# Second-order kinetics with unequal starting concentrations

Two reactants that meet in pairs are consumed together, yet one of them can run out first. The problems below build the integrated rate law for this case, extend it to other stoichiometric coefficients, and apply it to hydrogen and iodine vapour in a hot vessel at 700 K.

**Conventions.** The volume and temperature are constant and the mixture is uniform. Lower-case $a$ and $b$ are the concentrations of A and B at time $t$; $a_0$ and $b_0$ are their positive values at $t=0$. Stoichiometric coefficients $\nu_A,\nu_B$ are positive numbers. The reaction rate $r$ counts reaction events as written, per volume and time, and $\xi$ is the number of such events per volume since $t=0$. The rate law is $r=kab$, with constant $k>0$. Unless a reverse reaction is named, the reaction runs forward.

## Problem 1: What does the stoichiometry fix?

For $\nu_A\mathrm A+\nu_B\mathrm B\to\mathrm P$, express $a$ and $b$ through $\xi$. Find a combination of $a$ and $b$ that stays constant.

**Solution.** Each event removes $\nu_A$ units of A and $\nu_B$ units of B, so

$$a=a_0-\nu_A\xi,\qquad b=b_0-\nu_B\xi,\qquad \frac{d\xi}{dt}=r .$$

Multiply the second equation by $\nu_A$, the first by $\nu_B$, and subtract. The extent cancels:

$$\nu_A b-\nu_B a=\nu_A b_0-\nu_B a_0 .$$

For $\nu_A=\nu_B=1$ this says that the difference $b-a$ keeps its initial value, which we call $\Delta=b_0-a_0$. The two concentrations fall by equal amounts, so their ratio changes whenever $\Delta\neq0$. That changing ratio will serve as the clock.

The definition of $r$ also fixes the meaning of $k$. The individual rates are

$$\frac{da}{dt}=-\nu_A kab,\qquad \frac{db}{dt}=-\nu_B kab .$$

A rate constant defined through the loss of A alone would equal $\nu_A k$. The definition must therefore be known before a value of $k$ is inserted.

## Problem 2: How does the ratio of concentrations evolve?

For $\mathrm A+\mathrm B\to\mathrm P$ with $a_0\ne b_0$, integrate the rate law.

**Solution.** Both concentrations obey $da/dt=db/dt=-kab$. Dividing by $a$ in one case and by $b$ in the other gives

$$\frac{d\ln a}{dt}=-kb,\qquad \frac{d\ln b}{dt}=-ka .$$

The first equation integrates to $a=a_0\exp(-k\int_0^t b\,dt')$, which is positive, and the same holds for $b$. The logarithms are therefore defined at every finite time. Subtract the first equation from the second:

$$\frac{d}{dt}\ln\frac ba=k(b-a)=k\Delta .$$

The right-hand side is constant by Problem 1. Integration from 0 to $t$ gives

$$\boxed{\ln\frac{a_0\,b}{b_0\,a}=(b_0-a_0)\,kt}$$

A plot of $\ln(b/a)$ against $t$ is thus a straight line with slope $k(b_0-a_0)$.

Two checks follow. At $t=0$ both sides vanish. If the labels A and B are exchanged, both sides change sign, so it does not matter which reactant is called A.

The same law comes from separating variables in $\xi$:

$$kt=\int_0^\xi\frac{d\xi'}{(a_0-\xi')(b_0-\xi')} .$$

This form gives an independent numerical check of the logarithm.

## Problem 3: How much A is left after a given time?

Solve the boxed law for $a(t)$ and find its behaviour at long times. Then use it for vacancies (A) and self-interstitials (B) that annihilate in pairs in a model semiconductor crystal. Assumed parameters are $a_0=$ 10¹⁶ $\mathrm{cm^{-3}}$, $b_0=$ 3 × 10¹⁶ $\mathrm{cm^{-3}}$ and $k=$ 10⁻¹⁷ $\mathrm{cm^3\,s^{-1}}$. How many vacancies remain after 5 s?

**Solution.** Insert $b=a+\Delta$ into the exponential form of the law:

$$1+\frac{\Delta}{a}=\frac{b_0}{a_0}e^{\Delta kt}
\quad\Longrightarrow\quad
a(t)=\frac{a_0\,\Delta}{b_0e^{\Delta kt}-a_0} .$$

If B is in excess, $\Delta>0$, the exponential dominates the denominator at long times and

$$a(t)\to\frac{a_0\,\Delta}{b_0}\,e^{-\Delta kt} .$$

The final decay constant is $k(b_0-a_0)$, because $b_0-a_0$ is the concentration of B that remains when A has gone. If A is in excess, $\Delta<0$, the exponential dies out and $a\to a_0-b_0$, the unreacted surplus.

For the model crystal, $\Delta=$ 2.00 × 10¹⁶ $\mathrm{cm^{-3}}$ and $\Delta kt=$ 1.00. The formula leaves $a=$ 2.80 × 10¹⁵ $\mathrm{cm^{-3}}$.

Suppose instead that $b$ is held at $b_0$. The rate equation becomes first order, with solution $a_0e^{-kb_0t}$, and predicts 2.23 × 10¹⁵ $\mathrm{cm^{-3}}$. This is too low: the frozen value $b_0$ exceeds the actual $b$ at every later time, so it overstates the rate of annihilation.

The full solution bends towards the straight line of the long-time form, while the curve for $b$ held at $b_0$ keeps its steeper slope and falls further and further below it. Plotted is the vacancy concentration on a logarithmic scale against time, with $a_0=$ 10¹⁶ $\mathrm{cm^{-3}}$, $b_0=$ 3 × 10¹⁶ $\mathrm{cm^{-3}}$ and $k=$ 10⁻¹⁷ $\mathrm{cm^3\,s^{-1}}$ held fixed.

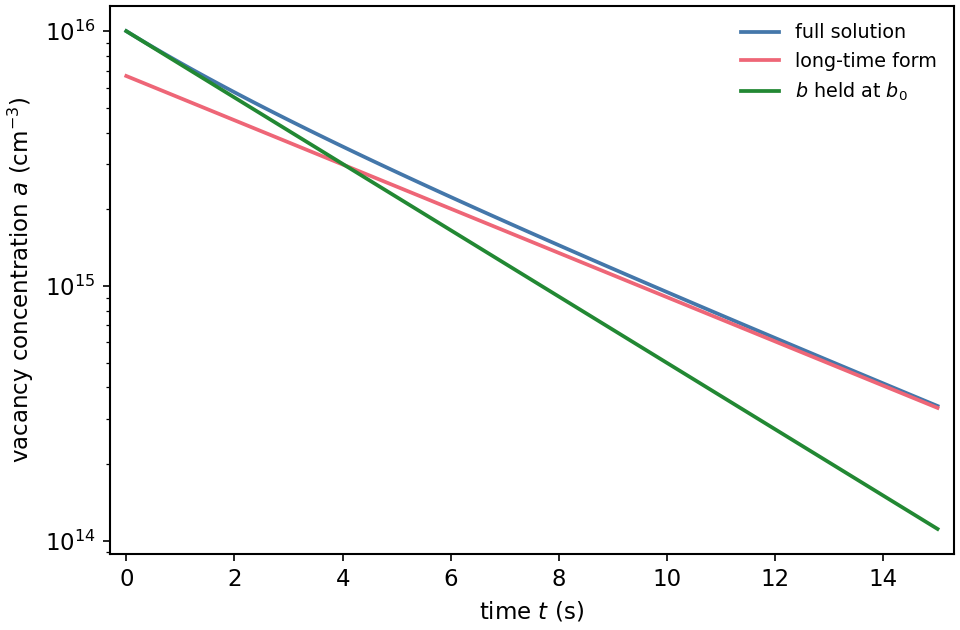

## Problem 4: What happens when the concentrations are equal?

At $b_0=a_0$ the boxed law reads $0=0$. Recover the missing information by taking the limit $b_0\to a_0$ at fixed extent $\xi$, with $0<\xi<a_0$.

**Solution.** Rewrite the argument of the logarithm with $a=a_0-\xi$ and $b=b_0-\xi$:

$$\frac{a_0b}{b_0a}=\frac{a_0b_0-a_0\xi}{b_0a}
=\frac{b_0(a_0-\xi)+(b_0-a_0)\xi}{b_0a}=1+\frac{\Delta\,\xi}{b_0a} .$$

Hence

$$kt=\frac1\Delta\ln\!\left(1+\frac{\Delta\,\xi}{b_0a}\right).$$

For $z>0$ and $z\neq1$, $\ln z<z-1$. Applying this to $z=1+y$ and to $z=1/(1+y)$ gives

$$\frac{y}{1+y}<\ln(1+y)<y\qquad(y>-1,\ y\ne0).$$

Set $y=\Delta\xi/(b_0a)$, so that $1+y=a_0b/(b_0a)$. For $\Delta>0$, division by $\Delta$ yields a bracket without logarithms:

$$\frac{\xi}{a_0b}<kt<\frac{\xi}{b_0a} .$$

For $\Delta<0$ both inequality signs reverse. As $b_0\to a_0$, also $b\to a$, and both outer terms approach $\xi/(a_0a)$. The middle term must follow:

$$\boxed{\frac1a-\frac1{a_0}=kt\qquad(b_0=a_0)}$$

where $\xi=a_0-a$ was used. Direct integration confirms it: with $b=a$ the rate equation is $da/dt=-ka^2$, so $d(1/a)/dt=k$.

The bracket is also a quick check on a computed time. It needs the two starting values, the extent and one division on each side.

## Problem 5: What if one event consumes two of B?

Extend the law to $\nu_A\mathrm A+\nu_B\mathrm B\to\mathrm P$ with $r=kab$. Apply it to a model crystal in which a divacancy (A) disappears by taking up two self-interstitials (B). The first capture is assumed to set the rate $kab$, and the second is assumed to follow at once. Take the value of $k$ from Problem 3 and assumed concentrations $a_0=$ 10¹⁶ $\mathrm{cm^{-3}}$ and $b_0=$ 5 × 10¹⁶ $\mathrm{cm^{-3}}$. When has a fraction 0.9 of the divacancies gone?

**Solution.** The individual rates from Problem 1 give

$$\frac{d\ln a}{dt}=-\nu_Akb,\qquad\frac{d\ln b}{dt}=-\nu_Bka .$$

Their difference contains the conserved combination:

$$\frac{d}{dt}\ln\frac ba=k(\nu_Ab-\nu_Ba)=k(\nu_Ab_0-\nu_Ba_0).$$

Integration gives

$$\boxed{\ln\frac{a_0\,b}{b_0\,a}=(\nu_Ab_0-\nu_Ba_0)\,kt}$$

The coefficients enter crosswise: the concentration of B carries the coefficient of A. The factor vanishes when $b_0/a_0=\nu_B/\nu_A$, the stoichiometric mixture. In that case $b=\nu_Ba/\nu_A$ throughout, the rate equation becomes $da/dt=-\nu_Bka^2$, and

$$\frac1a-\frac1{a_0}=\nu_Bkt .$$

The rate law remains first order in each reactant here. The stoichiometric coefficients describe consumption; they are not used as exponents in $r$.

For the divacancies, $\nu_A=1$ and $\nu_B=2$. At the required point

- $a=$ 1.00 × 10¹⁵ $\mathrm{cm^{-3}}$,
- $b=b_0-2(a_0-a)=$ 3.20 × 10¹⁶ $\mathrm{cm^{-3}}$,
- $b_0-2a_0=$ 3.00 × 10¹⁶ $\mathrm{cm^{-3}}$.

The law gives $t=$ 6.19 s. Using $b_0-a_0$ in place of $b_0-2a_0$, with the same concentrations in the logarithm, would give 4.64 s, which is too short.

## Problem 6: What does early conversion look like?

Now take $\mathrm{H_2+I_2\to2\,HI}$ with $a=[\mathrm{I_2}]$, $b=[\mathrm{H_2}]$ and no HI at the start. Assume a forward rate $kab$ and a reverse rate $k_r[\mathrm{HI}]^2$, and write $K=k/k_r$. Expand $\xi(t)$ at short times, and bound the effect of the reverse reaction on the time needed to reach a given extent.

**Solution.** Each event makes two HI molecules, so $[\mathrm{HI}]=2\xi$ and

$$\frac{d\xi}{dt}=k\left[(a_0-\xi)(b_0-\xi)-\frac{4\xi^2}{K}\right].$$

At $t=0$ the slope is $ka_0b_0$. Differentiate once more:

$$\frac{d^2\xi}{dt^2}=-k\left[a_0+b_0-2\xi+\frac{8\xi}{K}\right]\frac{d\xi}{dt} .$$

At $\xi=0$ the term with $K$ drops out, which leaves $-k^2a_0b_0(a_0+b_0)$. The expansion is therefore

$$\xi=a_0b_0kt\left[1-\tfrac12(a_0+b_0)kt\right]+O(t^3).$$

The first two terms are the same with and without the reverse reaction. A third differentiation shows where $K$ enters: the reverse reaction adds $-\frac{4}{3K}a_0^2b_0^2(kt)^3$ at third order. The slowdown at second order is due to consumption of the reactants.

For a bound at finite extent, form the ratio of reverse to forward rate:

$$\rho(\xi)=\frac{4\xi^2}{K(a_0-\xi)(b_0-\xi)} .$$

It grows with $\xi$, because its numerator rises and its denominator falls. The net rate is $kab(1-\rho)$. Let $t$ be the time from the forward law and $t_{\rm rev}$ the time with the reverse reaction included. As long as the final value satisfies $\rho(\xi)<1$, replacing $\rho$ by its final value throughout the integral overstates the time, and replacing it by zero understates it:

$$t<t_{\rm rev}<\frac{t}{1-\rho(\xi)} .$$

Early conversion now has a usable meaning: $\rho$ at the end point is small compared with 1, and the forward law of Problem 2 gives the time within this bracket.

## Problem 7: How long does hydrogen need to convert some iodine?

A closed vessel at 700 K starts with an iodine partial pressure of 10 kPa, a hydrogen partial pressure of 20 kPa and no HI. Treat the gases as ideal. Use the rate laws of Problem 6 with the assumed model parameters $k=$ 5 × 10⁻⁵ $\mathrm{m^3\,mol^{-1}\,s^{-1}}$ and $K=$ 50. When has a fraction $X=$ 0.05 of the iodine reacted? Could a pressure gauge follow the reaction?

**Solution.** The ideal gas law gives the concentrations $p/(RT)$:

- iodine: $a_0=$ 1.72 $\mathrm{mol\,m^{-3}}$,
- hydrogen: $b_0=$ 3.44 $\mathrm{mol\,m^{-3}}$.

At the end point $\xi=Xa_0$. The remaining concentrations are $a=$ 1.63 $\mathrm{mol\,m^{-3}}$ and $b=$ 3.35 $\mathrm{mol\,m^{-3}}$. Both reactants have coefficient 1, so the law of Problem 2 applies:

$$t=\frac{1}{k(b_0-a_0)}\ln\frac{a_0b}{b_0a} .$$

The result is $t=$ 302 s. The coefficient 2 of HI does not enter the factor $b_0-a_0$.

**Check with the bracket.** Problem 4 requires $t$ to lie between $\xi/(ka_0b)=$ 298 s and $\xi/(kb_0a)=$ 306 s, and it does.

**Check with the expansion.** At this $t$, the first term of the early-time series predicts a conversion of 0.05195. Two terms give 0.04993, closer to the required 0.05.

**Reverse reaction.** At the end point $\rho=$ 1.08 × 10⁻⁴. By Problem 6 the reverse reaction lengthens the time by less than the fraction $\rho/(1-\rho)$, here less than 0.0326 s. The forward law is therefore adequate for this model mixture at this conversion.

**Pressure gauge.** The total concentration is $(a_0-\xi)+(b_0-\xi)+2\xi=a_0+b_0$. At constant volume and temperature the total pressure of the ideal mixture does not change, so a gauge cannot follow the reaction.

## Problem 8: What does one HI reading say about the rate constant?

A second run in the model vessel has the same starting mixture and temperature, but $k$ is unknown. After 500 s the HI concentration reads 0.3 $\mathrm{mol\,m^{-3}}$. Find $k$ from the forward law. Then return to the vessel of Problem 7: by how much does the time to reach $X$ change if the same sealed amounts react at 705 K? Assume an Arrhenius law with an activation energy $E_a=$ 160 $\mathrm{kJ\,mol^{-1}}$.

**Solution.** Since $[\mathrm{HI}]=2\xi$, the extent is half the reading: $\xi=$ 0.150 $\mathrm{mol\,m^{-3}}$. Solve the law for $k$, using the form from Problem 4:

$$k=\frac{1}{(b_0-a_0)t}\ln\!\left[1+\frac{(b_0-a_0)\xi}{b_0(a_0-\xi)}\right].$$

This gives $k=$ 5.44 × 10⁻⁵ $\mathrm{m^3\,mol^{-1}\,s^{-1}}$. If the reading itself were mistaken for $\xi$, the result would be 1.17 × 10⁻⁴ $\mathrm{m^3\,mol^{-1}\,s^{-1}}$, more than twice as large. The error exceeds the factor 2 because the doubled extent also makes the reactants appear more depleted, and a larger $k$ is then needed to reach it in the same time.

For the temperature change, the sealed amounts and the volume are the same, so $a_0$, $b_0$ and the logarithm at given $X$ are unchanged. The time varies as $1/k$:

$$\frac{t(T_2)}{t(T)}=\frac{k(T)}{k(T_2)}=\exp\!\left[\frac{E_a}{R}\left(\frac1{T_2}-\frac1T\right)\right].$$

The ratio is 0.823, and the time becomes 249 s instead of 302 s. With these assumed parameters, a temperature offset of 5.00 K shifts the time by more than replacing the logarithmic law with the constant initial rate, which would give $X/(kb_0)=$ 291 s at 700 K.